\section*{Miscut of a vicinal surface from the splitting of the specular beam}

\subsection*{Problem}

A vicinal Ge(001) wafer is examined by reflection high-energy electron diffraction. It is modelled as a regular staircase of many identical terraces of width $L$, separated by straight steps of height $d$, so that the miscut $\alpha$ obeys $\tan\alpha=d/L$. The electrons scatter once and elastically, each terrace scatters uniformly over its width, and shadowing by the steps is left out. No property of germanium enters, and the inferred values belong to this model.

The plane of incidence is perpendicular to the step edges. The glancing angle $\theta_i$ and the exit angle $\theta_f$ are measured from the terrace plane. With $k=2\pi/\lambda$, the $n$-th out-of-phase condition is the glancing angle $\theta_i=\theta$ for which
\begin{equation}\label{eq:oop}
2kd\sin\theta=N\pi,\qquad N=2n+1,\quad n=0,1,\dots
\end{equation}
Assume $\alpha\ll\theta$.

The readings below were made for this exercise. In each of two runs, at kinetic energy $E$, an out-of-phase angle $\theta$ of unknown order and the next higher one, $\theta'$, were located. At $\theta$ the splitting of the specular beam in exit angle was read in orientation A and, after half a turn of the wafer about the terrace normal, in orientation B.

\begin{center}
\begin{tabular}{cccccc}
\hline
Run & $E$ (keV) & $\theta$ (deg) & $\theta'$ (deg) & $\Delta_A$ (mrad) & $\Delta_B$ (mrad)\\
\hline
1 & 10 & 8.69 & 11.19 & 1.53 & 1.47\\
2 & 20 & 6.10 & 7.86 & 1.53 & 1.45\\
\hline
\end{tabular}
\end{center}

Each splitting has a standard error $\sigma_\Delta=0.01$ mrad. Each listed angle is the angle actually set, and it misses the true out-of-phase angle with a standard error $\sigma_\theta=0.02^\circ$; the same setting serves for A and B. These errors are independent, and the energies are taken as free of error.

\begin{enumerate}
\item[(a)] Derive the splitting and show that energy and step height cancel for $\alpha\ll\theta$.
\item[(b)] Find the order $n$.
\item[(c)] Find $\alpha$, $d$, $L$ and the orientation in which the beam runs downstairs.
\item[(d)] Propagate the errors and combine the runs.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The splitting.}
Let $x$ point along the terraces in the forward direction of the beam, and $z$ along their outward normal. Put $s=+1$ for a beam running downstairs and $s=-1$ for one running upstairs. Terrace $j$ then starts at $(x,z)=(jL,-sjd)$, and the scattering vector has components
\begin{equation}
q_x=k(\cos\theta_f-\cos\theta_i),\qquad q_z=k(\sin\theta_f+\sin\theta_i).
\end{equation}
Integrating over one terrace and summing over the terraces gives the intensity
\begin{equation}\label{eq:int}
I\propto\left[\frac{\sin(q_xL/2)}{q_xL/2}\right]^2\Bigl|\sum_j e^{ij\Phi}\Bigr|^2,
\end{equation}
where, with $L=d\cot\alpha$,
\begin{equation}
\Phi=q_xL-sq_zd=\frac{kd}{\sin\alpha}\bigl[\cos(\theta_f+s\alpha)-\cos(\theta_i-s\alpha)\bigr].
\end{equation}
For many terraces the sum has sharp maxima at $\Phi=-2\pi sm$ with integer $m$. Their exit angles $\theta_m$ obey
\begin{equation}\label{eq:grating}
\cos(\theta_m+s\alpha)=\cos(\theta_i-s\alpha)-sm\,\frac{\lambda}{d}\sin\alpha .
\end{equation}

At the out-of-phase condition the specular direction $\theta_f=\theta$ has $\Phi=-sN\pi$, midway between the maxima $m=n$ and $m=n+1$. To leading order in $\alpha/\theta$, the maxima near it have $q_xL=s\pi(N-2m)$, so the terrace factor in \eqref{eq:int} gives them the weights $4/[\pi^2(N-2m)^2]$. The orders $n$ and $n+1$ are thus equally strong and nine times stronger than their outer neighbours. They form the doublet.

Equation \eqref{eq:oop} gives $\lambda/d=4\sin\theta/N$. Inserting this in \eqref{eq:grating}, together with $\cos(\theta-s\alpha)=\cos(\theta+s\alpha)+2s\sin\theta\sin\alpha$, yields
\begin{equation}
\cos(\theta_m+s\alpha)=\cos\varphi+s(N-2m)\varepsilon,\qquad
\varphi=\theta+s\alpha,\qquad
\varepsilon=\frac{2\sin\theta\sin\alpha}{N}.
\end{equation}
The doublet has $N-2m=\pm1$, so its splitting is
\begin{equation}\label{eq:full}
\Delta=\arccos(\cos\varphi-\varepsilon)-\arccos(\cos\varphi+\varepsilon)
=\frac{2\varepsilon}{\sin\varphi}\left[1+\frac{\varepsilon^2(1+2\cos^2\varphi)}{6\sin^4\varphi}+\dots\right].
\end{equation}
The correction in the bracket is of second order in $\alpha/\theta$. Dropping it and expanding $\sin(\theta+s\alpha)$ by the addition theorem gives
\begin{equation}\label{eq:cot}
\frac{1}{\Delta}=\frac{N}{4}\,(\cot\alpha+s\cot\theta).
\end{equation}
For $\alpha\ll\theta$ the first term dominates:
\begin{equation}\label{eq:limit}
\boxed{\Delta\simeq\frac{4\alpha}{2n+1}}
\end{equation}
with a first-order relative correction $-s\alpha\cot\theta$. Wavelength and step height enter \eqref{eq:grating} through their ratio, which the out-of-phase condition replaces by $4\sin\theta/N$. The factor $\sin\theta$ then cancels against $\sin\varphi$ to leading order, so neither quantity appears in \eqref{eq:limit}.

\paragraph{(b) The order.}
By \eqref{eq:oop}, successive out-of-phase angles obey $\sin\theta'/\sin\theta=(N+2)/N$. Solving for $N$, differentiating with respect to both angles and adding the contributions in quadrature gives
\begin{equation}
N=\frac{2\sin\theta}{\sin\theta'-\sin\theta},\qquad
\sigma_N=\frac{2\sigma_\theta\sqrt{\cos^2\theta\sin^2\theta'+\sin^2\theta\cos^2\theta'}}{(\sin\theta'-\sin\theta)^2}.
\end{equation}
Run 1 gives $N=7.03\pm0.09$ and run 2 gives $N=6.97\pm0.13$. The nearest odd integer is $7$ in both, and the neighbouring odd integers lie more than ten standard errors away. Hence $n=3$. From here on $N$ is this integer and carries no error.

\paragraph{(c) The staircase.}
Orientations A and B have opposite $s$. Adding \eqref{eq:cot} for the two removes $\cot\theta$:
\begin{equation}\label{eq:alpha}
\cot\alpha=\frac{2S}{N},\qquad S=\frac{1}{\Delta_A}+\frac{1}{\Delta_B}.
\end{equation}
The miscut therefore follows without the wavelength. The two lengths do require it. With the electron mass $m_e$,
\begin{equation}\label{eq:lengths}
\lambda=\frac{hc}{\sqrt{E(E+2m_ec^2)}},\qquad
d=\frac{N\lambda}{4\sin\theta},\qquad
L=d\cot\alpha=\frac{\lambda S}{2\sin\theta}.
\end{equation}
The results, with the errors derived in (d), are:

\begin{center}
\begin{tabular}{ccccc}
\hline
Run & $\lambda$ (nm) & $\alpha$ (deg) & $d$ (nm) & $L$ (nm)\\
\hline
1 & 0.01220 & $0.1503\pm0.0008$ & $0.1414\pm0.0003$ & $53.87\pm0.25$\\
2 & 0.00859 & $0.1493\pm0.0009$ & $0.1414\pm0.0005$ & $54.28\pm0.26$\\
\hline
\end{tabular}
\end{center}

Subtracting \eqref{eq:cot} for the two orientations removes $\cot\alpha$ instead:
\begin{equation}
G=\frac{1}{\Delta_B}-\frac{1}{\Delta_A}=s_B\,\frac{N}{2}\cot\theta .
\end{equation}
The splitting readings give $G$ the error $\sigma_G=\sigma_\Delta(\Delta_A^{-4}+\Delta_B^{-4})^{1/2}$. The two runs yield $G=26.7\pm6.3$ and $36.1\pm6.4$ rad$^{-1}$, while $(N/2)\cot\theta$ is $22.9$ and $32.8$. Both agree with $s_B=+1$ within one standard error and miss $s_B=-1$ by more than seven. The beam runs downstairs in orientation B, the one with the smaller splitting.

\paragraph{(d) Errors.}
Although $\theta$ is absent from \eqref{eq:alpha}, its error reaches $\alpha$, because that equation presupposes the out-of-phase condition. By \eqref{eq:grating}, the cosines belonging to the two orders differ by $\lambda\sin\alpha/d$ at any glancing angle. To leading order in $\alpha/\theta$ the splitting is therefore $\lambda\alpha/(d\sin\theta_i)$. A setting too high by $\delta\theta$ changes both splittings by the fraction $-\cot\theta\,\delta\theta$. Including the reading errors $\delta\Delta_A$ and $\delta\Delta_B$, to first order,
\begin{equation}
\frac{\delta S}{S}=-\frac{1}{S}\left(\frac{\delta\Delta_A}{\Delta_A^2}+\frac{\delta\Delta_B}{\Delta_B^2}\right)+\cot\theta\,\delta\theta .
\end{equation}
Differentiating \eqref{eq:alpha} and \eqref{eq:lengths} gives
\begin{equation}
\delta\alpha=-\sin\alpha\cos\alpha\,\frac{\delta S}{S},\qquad
\frac{\delta d}{d}=-\cot\theta\,\delta\theta,\qquad
\frac{\delta L}{L}=\frac{\delta S}{S}-\cot\theta\,\delta\theta .
\end{equation}
The setting error lowers the inferred $\alpha$ and $d$ by the same fraction and cancels in $L$. With $r=\sigma_G/S$ and $t=\sigma_\theta\cot\theta$,
\begin{equation}
\sigma_\alpha=\sin\alpha\cos\alpha\,\sqrt{r^2+t^2},\qquad
\frac{\sigma_d}{d}=t,\qquad
\frac{\sigma_L}{L}=r .
\end{equation}
Run 1 has $r=0.47\,\%$ and $t=0.23\,\%$. Run 2 has $r=0.48\,\%$ and $t=0.33\,\%$. The higher energy lowers $\theta$ and so raises the share of the setting error.

The wavelengths of the runs differ by a factor of 1.42, yet the two miscuts differ by 0.90 standard errors of their difference, consistent with the cancellation found in (a). Averaging the runs with inverse-variance weights gives
\begin{equation}
\boxed{\alpha=(0.1499\pm0.0006)^\circ,\qquad n=3}
\end{equation}
together with $d=(0.1414\pm0.0003)$ nm and $L=(54.07\pm0.18)$ nm.

For this miscut the limit \eqref{eq:limit} gives $\Delta=1.495$ mrad at either energy. Applied to a single orientation, it would bias $\alpha$ by the fraction $\alpha\cot\theta$ in magnitude, which is 1.7\,\% in run 1 and 2.4\,\% in run 2. Both exceed the final relative error of 0.39\,\%, so the two orientations have to be combined, or the correction applied, at this precision.

The bias of a single orientation is seen by plotting the splitting from \eqref{eq:cot} against the out-of-phase angle $\theta$, which the energy sets, for fixed $N=7$ and $\alpha=0.1499^\circ$. The upstairs branch lies above the limit $4\alpha/N$ and the downstairs branch below it, by nearly equal amounts that grow as $\theta$ falls. The readings of orientation A follow the upstairs branch and those of B the downstairs branch, each within $\sigma_\Delta=0.01$ mrad.

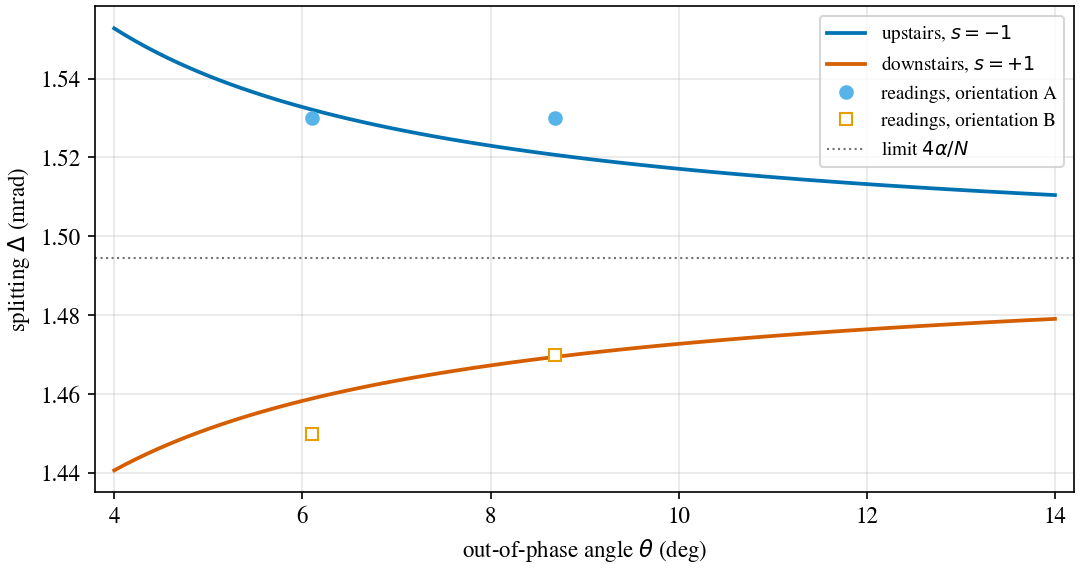

As a check, the unexpanded form of \eqref{eq:full} with the mean $\alpha$ returns $\Delta_A=1.521$ and $\Delta_B=1.469$ mrad for run 1, and $\Delta_A=1.532$ and $\Delta_B=1.459$ mrad for run 2. All four lie within $\sigma_\Delta$ of the readings. They differ from the values of \eqref{eq:cot} by at most 27 parts per million, less than a hundredth of the relative reading error $r$.